Two ferromagnets sit on either side of a thin insulator, with their magnetizations at right angles. A simple formula predicts the junction's Seebeck coefficient $S$ from its parallel (P) and antiparallel (AP) states, weighted by their conductances $G$:

$$S(90^\circ)\approx\frac{G_PS_P+G_{AP}S_{AP}}{G_P+G_{AP}}$$

The dashed curve tests it against a wave-matching calculation that includes all reflections in the barrier. This is a model junction at 300 K, with one band per spin, normal incidence and a barrier 1 eV high, not a specific material. "Single pass" drops the reflections everywhere, in the P and AP states too.

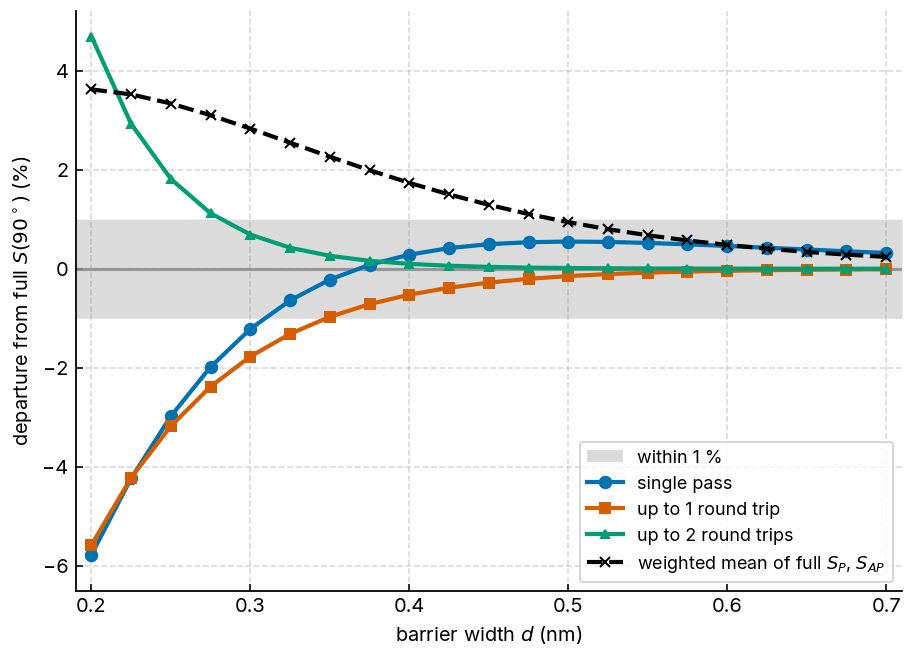

**From which width up to 0.7 nm can you trust the formula to within 1 %?**

A. About 0.33 nm, where the single-pass curve is inside the band

B. About 0.37 nm, where the single-pass curve crosses zero

C. About 0.5 nm, where the dashed curve enters the band

D. About 0.6 nm, where the dashed and single-pass curves meet

**Answer: C.** The formula is good enough from about 0.5 to 0.7 nm. Over that range its error falls roughly fourfold. One round trip weakens the wave amplitude by $e^{-2\kappa d}$, with $\kappa\approx3.24\ \text{nm}^{-1}$ here, so 0.2 nm of extra width should reduce the error by $e^{1.3}\approx3.7$. The error fades about as fast as a single round trip does.

**Why not A?** It reads the wrong curve. Go straight up from 0.33 nm to the dashed line: the formula is still well outside the band.

**Why not B?** The zero is a cancellation. The single-pass result obeys the same weighting rule, but with P and AP values that lack reflections. At the crossing, the rule's own error is about +2 %, so the missing reflections must contribute about −2 %. Restore one round trip and the orange curve lies further from zero.

**Why not D?** Two approximations agreeing doesn't set the limit of either. Read their shared height: both are still off, by the same amount, and the dashed curve was already inside the band at smaller widths.